# Notes on charge transfer into a modulation-doped Ge channel

A Ge channel takes holes from acceptors of density $N_A$ in a SiGe barrier, across an undoped spacer of thickness $s$. At $T=0$ the sheet density $p$ of transferred holes obeys

$$\Delta E_v-E_A=E_0(p)+\frac{\pi\hbar^2p}{m}+\frac{q^2ps}{\varepsilon}+\frac{q^2p^2}{2\varepsilon N_A}.$$

**Conventions.** Units are SI and $q>0$. Hole energies count upward, from the Ge valence edge at the interface. $\Delta E_v$ is the valence-band offset, $E_A$ the binding energy of a hole on an acceptor, $E_0$ the subband edge, $m$ the in-plane mass and $\varepsilon$ the absolute permittivity of the barrier. Write $V=\Delta E_v-E_A$.

**Premises.** One parabolic, twofold degenerate subband is filled. Charges are smeared out in the plane and interact through their mean field. The acceptors are uncompensated, the doped layer is thicker than its depleted part, the barrier holds no mobile holes, and no field enters from the far side of the channel.

## Note 1: the smallest model

Keep one acceptor level and one channel level. Let the channel be a charged sheet at the interface, with a fixed subband edge $E_0<V$. Its holes still move freely in the plane. The unknown is then the single number $p$.

## Note 2: which acceptors give up their holes?

Those nearest the spacer. At depth $x$ inside the doped layer, the displacement has magnitude $q$ times the number of ionised acceptors per area lying deeper than $x$. At most $N_Ax$ of them lie nearer, so this magnitude is at least $q(p-N_Ax)$ as long as that is positive. Complete ionisation over a width $w=p/N_A$ reaches this bound at every depth and therefore has the lowest field energy.

## Note 3: why does the last term have a factor 1/2 and the spacer term none?

Add up the energy per area, relative to neutral acceptors and an empty channel:

$$u(p)=-(V-E_0)p+\frac{\pi\hbar^2p^2}{2m}+\frac{q^2p^2s}{2\varepsilon}+\frac{q^2p^3}{6\varepsilon N_A}.$$

The second term is the kinetic energy of a twofold degenerate disc in $k$ space with radius $k_F=\sqrt{2\pi p}$. The third is the field energy of the spacer. The fourth comes from a field that grows linearly across the depleted layer:

$$\int_0^{p/N_A}\frac{(qN_Ax)^2}{2\varepsilon}\,dx=\frac{q^2p^3}{6\varepsilon N_A}.$$

Setting $du/dp=0$ gives the balance at the head of these notes, with constant $E_0$. The derivative turns $1/2$ into 1 in the spacer term and $1/6$ into $1/2$ in the depletion term. Since $d^2u/dp^2>0$ for $p\ge 0$, the stationary point is the minimum.

## Note 4: the solution in closed form

Define

$$A=\frac{\varepsilon(V-E_0)}{q^2},\qquad d_q=\frac{\pi\hbar^2\varepsilon}{mq^2},\qquad w_0=\sqrt{\frac{2A}{N_A}}.$$

The balance becomes $p^2/(2N_A)+(s+d_q)p=A$, and its positive root is

$$p=N_A\left[\sqrt{(s+d_q)^2+w_0^2}-(s+d_q)\right].$$

The kinetic energy thus acts as an additional spacer of thickness $d_q$. The length $w_0$ is the depletion width that would result if $s+d_q$ were zero.

## Note 5: numbers

The following model parameters are assumed: $\Delta E_v$ = 150 meV, $E_A$ = 10 meV, $E_0$ = 20 meV, $m$ = 0.1 free-electron masses and a relative barrier permittivity of 15. The two dopings, 10¹⁸ cm⁻³ and 4 × 10¹⁸ cm⁻³, are assumed too. They give $d_q$ = 1.98 nm, and $w_0$ = 14.1 nm at the lower doping and 7.05 nm at the higher.

| $s$ (nm) | $p$, lower doping (cm⁻²) | $p$, higher doping (cm⁻²) | gain from doping (%) | $A/s$ (cm⁻²) |
|---|---|---|---|---|
| 10 | 6.52 × 10¹¹ | 7.68 × 10¹¹ | 18 | 9.95 × 10¹¹ |
| 20 | 4.14 × 10¹¹ | 4.41 × 10¹¹ | 6.7 | 4.97 × 10¹¹ |
| 40 | 2.31 × 10¹¹ | 2.35 × 10¹¹ | 2.0 | 2.49 × 10¹¹ |
| 80 | 1.20 × 10¹¹ | 1.21 × 10¹¹ | 0.55 | 1.24 × 10¹¹ |

For $s$ = 20 nm and the lower doping, the energy $V$ = 140 meV is spent as follows: 20 meV on the subband edge, 9.90 meV on the Fermi energy above it, 99.8 meV across the spacer and 10.3 meV across the depleted layer.

## Note 6: what "independent of doping" means

Expand the closed form for $s$ large compared with $d_q$ and $w_0$:

$$p=\frac{A}{s}-\frac{Ad_q}{s^2}+\frac{1}{s^3}\left(Ad_q^2-\frac{A^2}{2N_A}\right)+\dots$$

The doping first enters in the third term. The limit is therefore $ps\to A$ at fixed $N_A$, and $p$ itself tends to zero.

At fixed $s$, raising the doping does increase $p$, but towards a ceiling. As $N_A\to\infty$ the depletion term drops out of the balance and $p\to A/(s+d_q)$.

## Note 7: from the sheet to the general statement

In an extended channel, $E_0$ depends on $p$ through the field of the holes. The balance can then be read as an alignment of levels. The negative acceptors lower the hole energy on the barrier side, so the acceptor level at the far edge of the depleted layer lies at

$$V-\frac{q^2ps}{\varepsilon}-\frac{q^2p^2}{2\varepsilon N_A}.$$

In equilibrium it equals the Fermi energy $E_0(p)+\pi\hbar^2p/m$. The sheet model is the case of constant $E_0$.

Suppose that $E_0(p)$ is continuous and does not decrease with $p$, and that $E_0(0)<V$. The right side of the balance then rises strictly and without bound, so there is exactly one solution. It satisfies

$$p<\frac{\varepsilon[V-E_0(0)]}{q^2s},$$

hence $p\to0$ as $s\to\infty$. The kinetic and depletion terms vanish, $E_0(p)\to E_0(0)$, and

$$ps\to\frac{\varepsilon[V-E_0(0)]}{q^2}.$$

The shorter form $p\to\varepsilon(\Delta E_v-E_A)/(q^2s)$ thus requires $E_0(0)=0$. In the sheet model $E_0(0)=E_0$, and the shorter form would be too large by a factor of 1.17.

## Note 8: a channel for which the shorter form holds

Let the holes be confined between an impenetrable interface and a potential that rises linearly into the Ge, with the slope $f=q^2p/\varepsilon_{\rm Ge}$ set by the field at the interface. With $m_z$ the mass along the growth direction, the lowest level is

$$E_0(p)=a_1\left(\frac{\hbar^2f^2}{2m_z}\right)^{1/3},$$

where $-a_1$ is the first zero of the Airy function Ai and $a_1$ = 2.338. Here $E_0\propto p^{2/3}$, so $E_0(0)=0$.

Measure the density against its limiting form: $p_\infty=\varepsilon V/(q^2s)$ and $y=p/p_\infty$. The balance reads

$$\tau y^{2/3}+\left(1+\frac{d_q}{s}\right)y+\frac{p_\infty}{2N_As}\,y^2=1,\qquad \tau=\frac{E_0(p_\infty)}{V}.$$

For large $s$, $\tau$ falls as $s^{-2/3}$, while the other two corrections fall as $s^{-1}$ and $s^{-2}$. To leading order, then, $1-y=\tau$: the subband edge controls the approach to the limit.

Take the relative permittivity of Ge as 16.2 (300 K, compiled by the Ioffe Institute), an assumed $m_z$ of 0.2 free-electron masses and the lower doping. The density reaches these fractions of its own limiting form:

| $s$ (nm) | sheet, $ps/A$ | linear potential, $y$ |
|---|---|---|
| 20 | 0.832 | 0.633 |
| 80 | 0.969 | 0.853 |

At both spacers the linear-potential channel is further from its limit than the sheet. Both models share the limiting law $p\propto1/s$ with a doping-independent coefficient; they differ in $E_0(0)$ and in the leading correction.

In each model the curves for the two dopings draw together faster than they approach the limit 1. Plotted against the spacer thickness is the density divided by its own limiting form, $ps/A$ for the sheet and $y$ for the linear potential, at dopings of 10¹⁸ cm⁻³ and 4 × 10¹⁸ cm⁻³ with the energies, masses and permittivities held at the values given above. The linear-potential curves stay below those of the sheet over the whole range shown.

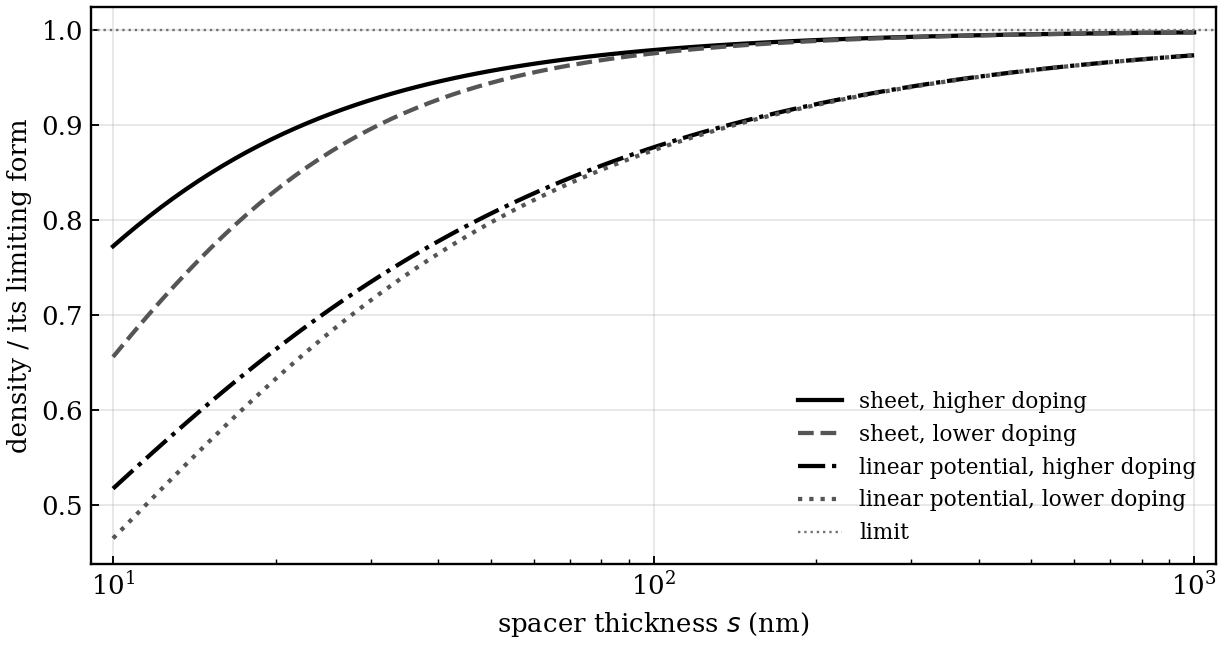

